# Where does the crack-growth law of the wafer-bond wedge test come from?

**Question**

Two equal silicon strips are joined by a plasma-activated bond. I push a blade of thickness $d$ between them and hold it still in dry nitrogen. Each strip has thickness $h$, and the crack reaches a distance $a$ ahead of the blade edge. I take the crack speed to follow a power law in the energy release rate, $v=CG^q$.

I would like to see a full derivation of

$$G=\frac{3E'd^2h^3}{16a^4},\qquad a(t)^{4q+1}=a_0^{4q+1}+(4q+1)\,C\left[\frac{3E'd^2h^3}{16}\right]^q t .$$

In particular, why is the prefactor 3/16, which modulus is $E'$ for a silicon wafer, and where does the exponent $4q+1$ come from? What do the formulas give if the blade stays in place for a day?

---

**Answer**

The prefactor comes from the bending energy of two strips, each deflected by $d/2$. The exponent comes from integrating a speed that varies as $a^{-4q}$. Here are the premises, then the steps.

## Premises and conventions

1. **Geometry.** The strips have uniform width and are flat and free of stress when apart. The crack front is straight. The blade edge separates the two inner faces by $d$, and $a$ is measured from this contact line to the crack front.
2. **Loading.** The blade is stationary and the contact is frictionless, so each strip receives a force normal to the bond plane. Weight is left out.
3. **Elasticity.** The strips are slender linear elastic beams with small slopes. Shear deformation is left out, the bonded part acts as a rigid clamp, and the bond layer has no compliance of its own. The strips are wide, so the strain along the crack front is zero.
4. **Energy release rate.** $G$ is the energy released per unit area of crack advance. This area is counted once, although two surfaces are formed. Kinetic energy is left out.
5. **Crack kinetics.** $v=da/dt=CG^q$ holds over the whole range of $G$ that the crack passes through. The gas and the temperature do not change, so $C>0$ and $q>0$ are constants.

## Step 1: the modulus $E'$

Take (001) wafers with the strips cut along [110]. The crack front then lies along $[1\bar10]$.

Let $\varepsilon$ be the strain along the strip and $\varepsilon_z$ the strain through its thickness. In the cubic crystal axes, the strain $\varepsilon$ along [110] has the components

$$\varepsilon_{11}=\varepsilon_{22}=\frac{\varepsilon}{2},\qquad \gamma_{12}=2\varepsilon_{12}=\varepsilon,\qquad \varepsilon_{33}=\varepsilon_z .$$

The other shear strains are zero. The crystal has mirror planes normal to [110] and to $[1\bar10]$, so the normal strains do not couple to shears in the strip axes. The elastic energy density of a cubic crystal becomes

$$u=\frac{C_{11}}{2}\left(\frac{\varepsilon^2}{2}+\varepsilon_z^2\right)+C_{12}\left(\frac{\varepsilon^2}{4}+\varepsilon\varepsilon_z\right)+\frac{C_{44}}{2}\varepsilon^2 .$$

The strip faces are free, and in a slender beam the stress through the thickness is set to zero:

$$\frac{\partial u}{\partial\varepsilon_z}=C_{11}\varepsilon_z+C_{12}\varepsilon=0
\quad\Rightarrow\quad \varepsilon_z=-\frac{C_{12}}{C_{11}}\varepsilon .$$

Putting this back gives $u=\tfrac12E'\varepsilon^2$ with

$$E'=\frac{C_{11}+C_{12}}{2}+C_{44}-\frac{C_{12}^2}{C_{11}} .$$

This is the plane-strain modulus for the stated orientation.

## Step 2: the bending stiffness

Let $z$ be the distance from the midplane of one strip. There is no net axial force and the modulus is uniform, so the midplane is unstrained. A curvature $\kappa$ then produces a strain of magnitude $|z\kappa|$. Per unit width and unit length, the bending energy is

$$\int_{-h/2}^{h/2}\frac12E'z^2\kappa^2\,dz=\frac12D\kappa^2,\qquad D=\frac{E'h^3}{12}.$$

## Step 3: the shape of each strip

Let $x$ run from the crack front, $x=0$, to the blade contact, $x=a$. The blade applies a force $P$ per unit width to each strip. Moment balance gives

$$Dw''(x)=P(a-x).$$

The clamp requires $w(0)=w'(0)=0$. Two integrations yield

$$w(x)=\frac{P}{D}\left(\frac{ax^2}{2}-\frac{x^3}{6}\right),\qquad w(a)=\frac{Pa^3}{3D}.$$

The strips are equal, so each one takes half of the opening, $w(a)=d/2$. Therefore

$$P=\frac{3Dd}{2a^3},\qquad w(x)=\frac{d\,(3ax^2-x^3)}{4a^3},\qquad w''(x)=\frac{3d(a-x)}{2a^3}.$$

The slope at the contact is $w'(a)=3d/(4a)$. It is positive, so the unloaded part of each strip beyond the contact line moves away from the blade. This agrees with contact at the blade edge.

## Step 4: the energy release rate

The bending energy of both strips, per unit width, is

$$U=2\int_0^a\frac D2\,[w''(x)]^2dx
=D\,\frac{9d^2}{4a^6}\,\frac{a^3}{3}
=\frac{3Dd^2}{4a^3}
=\frac{E'd^2h^3}{16a^3}.$$

When the crack advances, the opening at the blade stays equal to $d$. The contact forces are normal to the bond plane and their points of application do not move in that direction, so the blade does no work. The energy released is the loss of bending energy:

$$G=-\left(\frac{\partial U}{\partial a}\right)_d=\frac{9Dd^2}{4a^4}=\frac{3E'd^2h^3}{16a^4}.$$

That establishes the first formula.

**A check through the compliance.** The total opening is $\delta=2w(a)=cP$, with $c=2a^3/(3D)$. The stored energy is $U=\delta^2/(2c)$. At fixed $\delta$,

$$G=\frac{\delta^2}{2c^2}\frac{dc}{da}=\frac{P^2}{2}\frac{dc}{da}=\frac{P^2a^2}{D}.$$

Inserting $P=3Dd/(2a^3)$ returns $9Dd^2/(4a^4)$, as before.

## Step 5: from crack speed to crack length

Collect the constants in

$$B=\frac{3E'd^2h^3}{16},\qquad G=\frac{B}{a^4}.$$

The kinetic law becomes a differential equation for $a(t)$:

$$\frac{da}{dt}=C\left(\frac{B}{a^4}\right)^q=CB^q a^{-4q}.$$

Multiply by $a^{4q}$ and integrate from the initial state $a(0)=a_0$:

$$\int_{a_0}^{a(t)}s^{4q}\,ds=CB^q\int_0^t dt'.$$

Since $4q+1>0$, the left side is $[a(t)^{4q+1}-a_0^{4q+1}]/(4q+1)$. Hence

$$\boxed{a(t)^{4q+1}=a_0^{4q+1}+(4q+1)\,C\left[\frac{3E'd^2h^3}{16}\right]^q t}$$

The 4 in the exponent is the power of $a$ in $G$, and the added 1 comes from the integration.

## Step 6: a form with one time scale

The unit of $C$ depends on $q$: it is a speed divided by the $q$-th power of an energy per area. A reference point avoids this awkward unit. Let $v_r$ be the speed at $G=G_r$, so that

$$C=\frac{v_r}{G_r^q},\qquad v=v_r\left(\frac{G}{G_r}\right)^q .$$

With the initial values $G_0=B/a_0^4$ and $v_0=CG_0^q$, divide the boxed result by $a_0^{4q+1}$. Because $CB^q=v_0a_0^{4q}$, this gives

$$a(t)=a_0\left(1+\frac t\tau\right)^{1/(4q+1)},\qquad \tau=\frac{a_0}{(4q+1)v_0}.$$

The energy release rate and the speed follow from $G\propto a^{-4}$ and $v\propto a^{-4q}$:

$$G(t)=G_0\left(1+\frac t\tau\right)^{-4/(4q+1)},\qquad
v(t)=v_0\left(1+\frac t\tau\right)^{-4q/(4q+1)}.$$

Three consequences follow.

- **The crack slows down but does not arrest.** $G$ falls as $a$ grows, yet $v$ stays positive at every finite $a$. A law with a threshold in $G$ would be a different premise.
- **The exponent $q$ can be read from a graph.** A plot of $\ln v$ against $\ln a$ has slope $-4q$. A plot of $\ln a$ against $\ln t$ has the local slope
$$\frac{d\ln a}{d\ln t}=\frac{1}{4q+1}\,\frac{t}{t+\tau},$$
which tends to $1/(4q+1)$ for $t\gg\tau$.
- **A crack length gives a value of $G$ at a given time.** Inserting $a(t)$ into the wedge formula yields the driving force at that moment. Under the kinetic law this value depends on how long the blade has been in place.

## Numerical illustration: a bonded silicon pair in dry nitrogen

For silicon, the compiled values of Oses 2018 (temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Step 1 gives $E'$ = 170 GPa.

Each strip is 0.725 mm thick, the blade is 0.1 mm thick, and the crack length at the start of the hold is 16 mm. The slope at the contact is then 0.00469, and the crack is more than 20 times as long as a strip is thick.

The kinetic parameters describe a model bond. I assume $q$ = 15 and a speed $v_r$ = 1000 nm/s at an assumed reference value $G_r$ = 2 J/m². The crack lengths and speeds below are therefore results of this model, not measured properties of a plasma-activated bond.

The starting values are

- $G_0$ = 1.85 J/m²,
- $v_0$ = 309 nm/s,
- $4q+1$ = 61,
- $\tau$ = 849 s.

The formulas of Step 6 then give:

| Hold time (s) | $a$ (mm) | $G$ (J/m²) | $v$ (nm/s) |
|---:|---:|---:|---:|
| 0 | 16.00 | 1.85 | 309 |
| 60 | 16.02 | 1.84 | 289 |
| 3600 | 16.44 | 1.66 | 60.6 |
| 86400 | 17.26 | 1.36 | 3.24 |

The last row is one day. Over that day the crack advances by 1.26 mm and its speed falls from 309 nm/s to 3.24 nm/s. The wedge formula applied at the end of the day gives 0.738 times the value it gives at the start.

Cracks that start at different lengths draw together as the hold goes on: by the end of the day the one from 15 mm has all but joined the one from 16 mm, and the one from 17 mm merges with them later. The curves show $a(t)$ from Step 6 on a logarithmic time axis for these three values of $a_0$, with $E'$, $d$, $h$ and the kinetic parameters held at the values above.

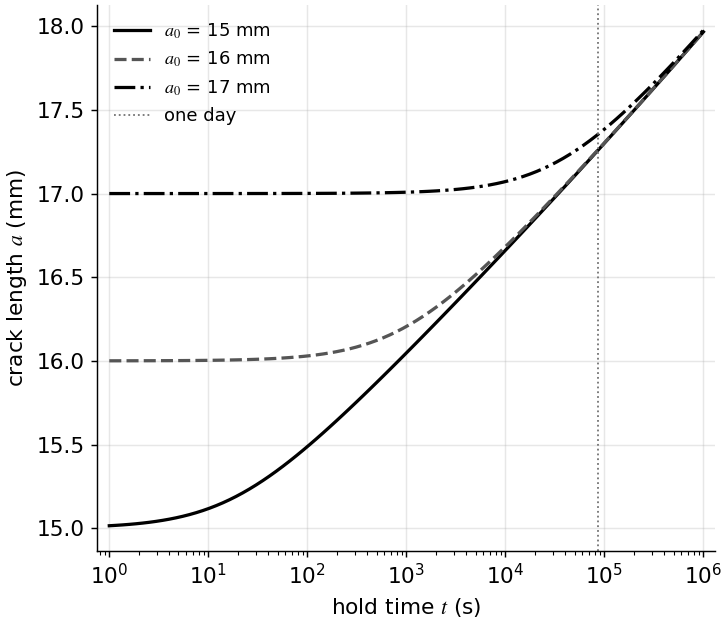

